# Stick zone and frictional loss of a gold ball on an aluminium pad

Dear colleague,

When the ultrasonic drive shakes your ball sideways with a force amplitude $Q_0$ below the sliding limit $\mu N$, the contact of radius $a$ splits into a sticking disc and a slipping ring. The disc has the radius

$$c=a\left(1-\frac{Q_0}{\mu N}\right)^{1/3},$$

and slip is confined to $c<r<a$. With $k=c/a$, the energy lost to friction in one steady cycle is

$$W=\frac{3\mu^2N^2\Lambda}{20\,a}\,(1-k)^3(1+3k+k^2),\qquad \Lambda=\frac{2-\nu_1}{G_1}+\frac{2-\nu_2}{G_2}.$$

For small $Q_0/(\mu N)$ this becomes

$$W\simeq\frac{\Lambda\,Q_0^3}{36\,\mu N a}.$$

For two bodies of the same material $\Lambda=2(2-\nu)/G$, so the small-amplitude loss is $(2-\nu)Q_0^3/(18\,\mu N a G)$. I derive these results twice, first from the force–displacement loop and then from the slip itself.

## Conventions

Body 1 is the ball and body 2 the pad, with shear moduli $G_i$ and Poisson ratios $\nu_i$. Both respond as isotropic elastic half-spaces. The normal force $N$ is constant, and the pressure is that of Hertz,

$$p(r)=\frac{3}{2\pi}\,\frac{N}{a^3}\sqrt{a^2-r^2}.$$

The tangential force $Q$ on the ball acts along $x$ and varies slowly enough for inertia to be left out. The traction $q(r)$ on the pad is counted positive along $+x$, and the ball carries the opposite traction. The displacement $\delta$ is that of the ball's remote interior relative to the pad's. Where the surfaces stick, $|q|\le\mu p$; where they slip, $|q|=\mu p$, and $q$ has the sign of the ball's slip velocity relative to the pad.

Both routes start from Cerruti's solution. A tangential point force $P$ along $x$ on a half-space moves a surface point at separation $\rho$, in direction $\varphi$ from the $x$ axis, by

$$u_x=\frac{P}{2\pi G\rho}\left[(1-\nu)+\nu\cos^2\varphi\right],\qquad u_y=\frac{P\,\nu}{2\pi G\rho}\sin\varphi\cos\varphi .$$

## First derivation: superposed tractions and the loop

**Displacement under one traction.** Take the family

$$\tau_s(r)=B\sqrt{s^2-r^2}\quad(r<s),\qquad B=\frac{3\mu N}{2\pi a^3},$$

with $\tau_s=0$ outside. Then $\tau_a=\mu p$, and the total force of $\tau_s$ is $\tfrac{2}{3}\pi Bs^3=\mu N s^3/a^3$.

To find the displacement at a point $(x,y)$ with $r\le s$, use polar coordinates centred on that point. The factor $\rho$ of the area element cancels the $1/\rho$ of Cerruti's solution, so a plain line integral of the traction remains along each chord. On the chord in direction $\varphi$ the traction is $B\sqrt{m^2-t^2}$, where $t$ is the distance from the chord's midpoint and

$$m^2=s^2-(x\sin\varphi-y\cos\varphi)^2 .$$

The line integral is $\pi Bm^2/2$. Integration over the chord directions gives

$$u_x=\frac{B}{4G}\int_0^{\pi}\left[(1-\nu)+\nu\cos^2\varphi\right]m^2\,d\varphi
=\frac{\pi B}{32G}\left[4(2-\nu)s^2-(4-3\nu)x^2-(4-\nu)y^2\right],$$

and in the same way $u_y=\pi B\nu xy/(16G)$. The radius $s$ enters through the constant term of $u_x$ alone.

**Loading from rest.** Try $q=\tau_a-\tau_c$. In the ring $c<r<a$ this equals $\mu p$, as slip demands. For $r<c$ it lies between zero and $\mu p$, as stick allows. In the disc $r<c$ the position-dependent terms of the two displacements cancel, so each surface moves there as a rigid piece. Stick is therefore satisfied when $\delta$ equals the sum of the two surface displacements. The force and the displacement are

$$Q=\mu N\left(1-\frac{c^3}{a^3}\right),\qquad
\delta=\frac{\pi B\Lambda}{8}(a^2-c^2)=\frac{3\mu N\Lambda}{16a}\left(1-\frac{c^2}{a^2}\right).$$

The first relation, solved for $c$ at $Q=Q_0$, is the stick radius stated above. Eliminating $c$ gives the loading curve

$$\delta=D\,f\!\left(\frac{Q}{\mu N}\right),\qquad D=\frac{3\mu N\Lambda}{16a},\qquad f(\xi)=1-(1-\xi)^{2/3}.$$

**Reversal.** Let $Q$ fall from $+Q_0$. Reverse slip must turn the traction from $+\mu p$ into $-\mu p$, a change of $-2\mu p$. The change of traction is therefore $-2(\tau_a-\tau_b)$, with

$$Q_0-Q=2\mu N\left(1-\frac{b^3}{a^3}\right).$$

In $b<r<a$ the traction is now $-\mu p$. In $c<r<b$ it is $-\tau_a+2\tau_b$, and in $r<c$ it is $-\tau_a+2\tau_b-\tau_c$. Since $\tau_c\le\tau_b\le\tau_a$, both expressions stay within $\pm\mu p$. At $Q=-Q_0$ the radius $b$ has reached $c$, and the traction is the exact negative of that at $+Q_0$. The return stroke mirrors the first, so the cycle closes. The displacement on the falling branch is

$$\delta_\downarrow(Q)=\delta_0-2D\,f\!\left(\frac{Q_0-Q}{2\mu N}\right),\qquad \delta_0=D\,f(\xi_0),\qquad \xi_0=\frac{Q_0}{\mu N},$$

and on the rising branch $\delta_\uparrow(Q)=-\delta_\downarrow(-Q)$.

**Loop area.** The elastic energy returns to its initial value after a closed cycle, so the work done by $Q$ is the frictional loss:

$$W=\int_{-Q_0}^{Q_0}(\delta_\downarrow-\delta_\uparrow)\,dQ
=2\int_{-Q_0}^{Q_0}\delta_\downarrow\,dQ
=4\mu N D\left[\xi_0f(\xi_0)-2\int_0^{\xi_0}f(\xi)\,d\xi\right].$$

With $\xi_0=1-k^3$ one has $f(\xi_0)=1-k^2$ and

$$\int_0^{\xi_0}f\,d\xi=(1-k^3)-\tfrac35(1-k^5).$$

The square bracket becomes

$$\tfrac15\left(1-5k^2+5k^3-k^5\right)=\tfrac15(1-k)^3(1+3k+k^2),$$

and insertion of $D$ gives the stated $W$.

**Small amplitude.** Write $f(\xi)=\sum_{n\ge1}a_n\xi^n$. The binomial series gives $a_1=2/3$, $a_2=1/9$, $a_3=4/81$, and every $a_n$ is positive. Then

$$W=4\mu ND\sum_{n\ge2}\frac{n-1}{n+1}\,a_n\,\xi_0^{\,n+1}
=\frac{\Lambda Q_0^3}{36\,\mu Na}\left(1+\frac{2}{3}\,\frac{Q_0}{\mu N}+\dots\right).$$

The linear response $a_1$ drops out, which is why the loss starts with the third power. Since all terms are positive, the full loss lies above the cubic law at every amplitude $0<Q_0<\mu N$.

## Second derivation: shrinking discs and the work of slip

This route uses neither the tractions $\tau_s$ nor the loop. It follows the sticking disc as it shrinks and adds up friction times slip.

**One increment.** Suppose the surfaces stick inside $r<s$ and slip outside. A small extra force $dQ$ leaves the traction outside unchanged, because it is already at its limit, and moves the disc rigidly. The traction increment that does this is

$$dq=\frac{dQ}{2\pi s\sqrt{s^2-r^2}}\quad(r<s).$$

To verify it, integrate along chords through a point inside the disc. On a chord of half-length $m$ the integral of $1/\sqrt{m^2-t^2}$ is $\pi$, whatever the chord. Integration over the directions then gives the same $u_x=(2-\nu)\,dQ/(8Gs)$ at every inner point, and $u_y=0$. Hence

$$d\delta=\frac{\Lambda\,dQ}{8s}.$$

At a point with $r>s$, the chords that meet the disc fill an angle $2\arcsin(s/r)$ instead of $\pi$, and each again contributes $\pi$. The weight $(1-\nu)+\nu\cos^2\varphi$ is positive for $0\le\nu\le\tfrac12$, so $u_x$ is smaller there than in the disc. The ball's surface therefore slips ahead of the pad's at every point of the ring, and the friction has the right sign.

Averaged around a circle of radius $r$, the weight becomes $1-\nu/2$ for every chord. The mean surface displacement is then the fraction $(2/\pi)\arcsin(s/r)$ of its value in the disc, and the mean slip increment is

$$d\sigma(r)=\frac{2}{\pi}\arccos\!\left(\frac sr\right)d\delta .$$

**The stick radius.** The Hertz pressure can be built from the same disc profiles. With $N'(s)=3Ns^2/a^3$,

$$\int_r^a\frac{N'(s)\,ds}{2\pi s\sqrt{s^2-r^2}}
=\frac{3}{2\pi}\,\frac{N}{a^3}\int_r^a\frac{s\,ds}{\sqrt{s^2-r^2}}=p(r).$$

Let $h(s)\,ds$ be the tangential force added while the stick radius shrinks by $ds$ at $s$. In the ring the accumulated traction must equal $\mu p$:

$$\int_r^a\frac{h(s)\,ds}{2\pi s\sqrt{s^2-r^2}}=\mu\,p(r),\qquad c<r<a .$$

This is an Abel equation, whose solution is unique, so $h=\mu N'$. The total force is

$$Q_0=\int_c^a\mu N'(s)\,ds=\mu N\left(1-\frac{c^3}{a^3}\right),$$

which is again the stick radius.

**Work in one half-cycle.** After reversal the traction in the ring must change by $2\mu p$, so the magnitude of the force change is distributed as $h=2\mu N'$. The disc shrinks from $a$ until the force has changed by $2Q_0$, which happens at $s=c$. During this half-cycle the slipping ring carries friction of magnitude $\mu p$. Because that friction does not depend on angle, the mean slip suffices for the work. Two equal half-cycles give

$$W=2\int_c^a ds\,\frac{\Lambda\,2\mu N'(s)}{8s}\;\mu J(s),\qquad
J(s)=\int_s^a2\pi r\,p(r)\,\frac2\pi\arccos\!\left(\frac sr\right)dr .$$

To evaluate $J$, insert the disc decomposition of $p$. A disc profile of radius $w>s$ and unit load contributes

$$\frac{2}{\pi w}\int_s^w\frac{r\arccos(s/r)}{\sqrt{w^2-r^2}}\,dr
=\frac{2s}{\pi w}\int_s^w\frac{\sqrt{w^2-r^2}}{r\sqrt{r^2-s^2}}\,dr
=\frac{2s}{\pi w}\cdot\frac{\pi}{2}\left(\frac ws-1\right)=1-\frac sw .$$

The first step is an integration by parts whose boundary terms vanish. Therefore

$$J(s)=\int_s^aN'(w)\left(1-\frac sw\right)dw
=N\left(1-\frac{3}{2}\,\frac{s}{a}+\frac{s^3}{2a^3}\right).$$

With $t=s/a$ the loss is

$$W=\frac{3\mu^2N^2\Lambda}{2a}\int_k^1t\left(1-\frac{3t}{2}+\frac{t^3}{2}\right)dt
=\frac{3\mu^2N^2\Lambda}{20a}\left(1-5k^2+5k^3-k^5\right).$$

This is the loop area found before.

**Small amplitude.** For $Q_0\ll\mu N$ the ring has the relative width $1-k\simeq Q_0/(3\mu N)$, and $1+3k+k^2\to5$. The product gives $\Lambda Q_0^3/(36\mu Na)$. The third power of the force is thus the third power of the ring width.

## What each route assumes

Both routes share these premises:

- The bodies are isotropic, linear elastic half-spaces, and the pad is deep on the scale of $a$.
- $N$ is constant, inertia is left out, and the cycle is steady.
- One coefficient $\mu$ holds for stick and slip, at every point and speed. Friction is taken along $x$, and the transverse part of the slip does not turn it.
- Normal and tangential loading are decoupled: pressure causes no relative tangential displacement, and shear traction does not alter the pressure.

The first route also takes the direction of slip in the ring as given. It obtains the loss from the closed cycle, in which the elastic energy returns to its starting value, and it needs the traction after reversal at every stage. It does not need the slip at any point of the ring.

The second route assumes that after each reversal the sticking region is a disc that shrinks steadily from the edge. It proves the direction of slip for $0\le\nu\le\tfrac12$. It does not need the balance of elastic energy, since it counts the frictional work where it is done. Hertz's pressure enters it through $N'(s)$ alone.

## Numbers for gold on aluminium

I take both metals as untextured polycrystals and use the room-temperature cubic constants compiled by D. N. Blaschke. In GPa, $C_{11}$, $C_{12}$ and $C_{44}$ are 192.44, 162.98 and 42 for Au, and 106.75, 60.41 and 28.34 for Al. The bulk modulus is $K=(C_{11}+2C_{12})/3$. For $G$ I take the mean of the Voigt and Reuss values,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

and $\nu=(K-\tfrac{2}{3}G)/[2(K+\tfrac{1}{3}G)]$. This gives $G_1=$ 27.6 GPa and $\nu_1=$ 0.424 for Au, $G_2=$ 26.1 GPa and $\nu_2=$ 0.345 for Al, and $\Lambda=$ 0.120 GPa⁻¹.

Decoupling would follow from elasticity if $(1-2\nu)/G$ were equal for the two bodies. Here it is 0.00549 GPa⁻¹ for Au and 0.0118 GPa⁻¹ for Al, so for this pair decoupling remains an assumption.

The contact has $N=$ 10 mN and $a=$ 5 µm, with an assumed $\mu=$ 0.5. Hertz's law, $a^3=3NR/(4E^*)$ with $1/E^*=(1-\nu_1)/(2G_1)+(1-\nu_2)/(2G_2)$, then requires a radius of curvature $R=$ 726 µm. The ball's face in this model is a shallow cap of that curvature on a flat pad. The sliding limit $\mu N$ is 5 mN.

| $Q_0$ (mN) | $c/a$ | $\delta_0$ (nm) | $W$ (J per cycle) | $W$ / cubic law |
|---|---|---|---|---|
| 1 | 0.928 | 3.12 | 1.54 × 10⁻¹³ | 1.16 |
| 2 | 0.843 | 6.51 | 1.47 × 10⁻¹² | 1.37 |
| 4 | 0.585 | 14.8 | 2.00 × 10⁻¹¹ | 2.34 |

These values belong to the model, since they rest on the assumed $\mu$.

The expansion also tells you how to read $\mu N$ from loss data without knowing $a$ or the moduli. Plot $W/Q_0^3$ against $Q_0$. Within the premises above, the intercept is $\Lambda/(36\mu Na)$, and the initial slope divided by the intercept is $2/(3\mu N)$. For the contact in the table that ratio is 0.133 mN⁻¹. Once $\mu N$ is known, the intercept gives $\Lambda/a$, and the stick radius follows from $c/a=(1-Q_0/\mu N)^{1/3}$.

The full $W/Q_0^3$ bends upwards from its initial tangent as $Q_0$ grows, so the slope has to be read at small amplitudes. Both are plotted against $Q_0$ for the gold–aluminium contact with $N=$ 10 mN, $a=$ 5 µm and the assumed $\mu=$ 0.5. The horizontal line is the cubic law, which the full curve meets only at the intercept.

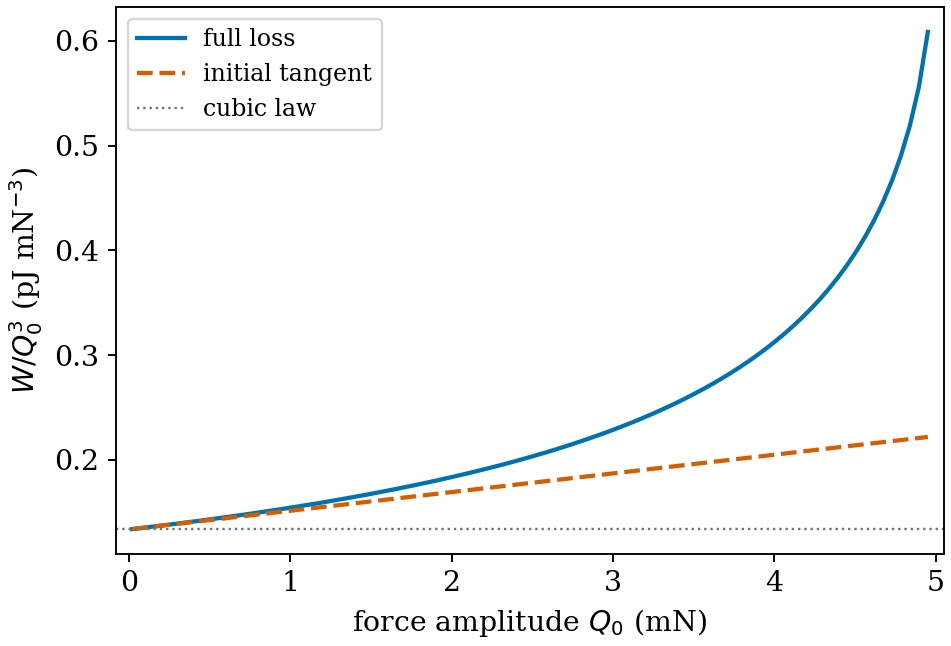

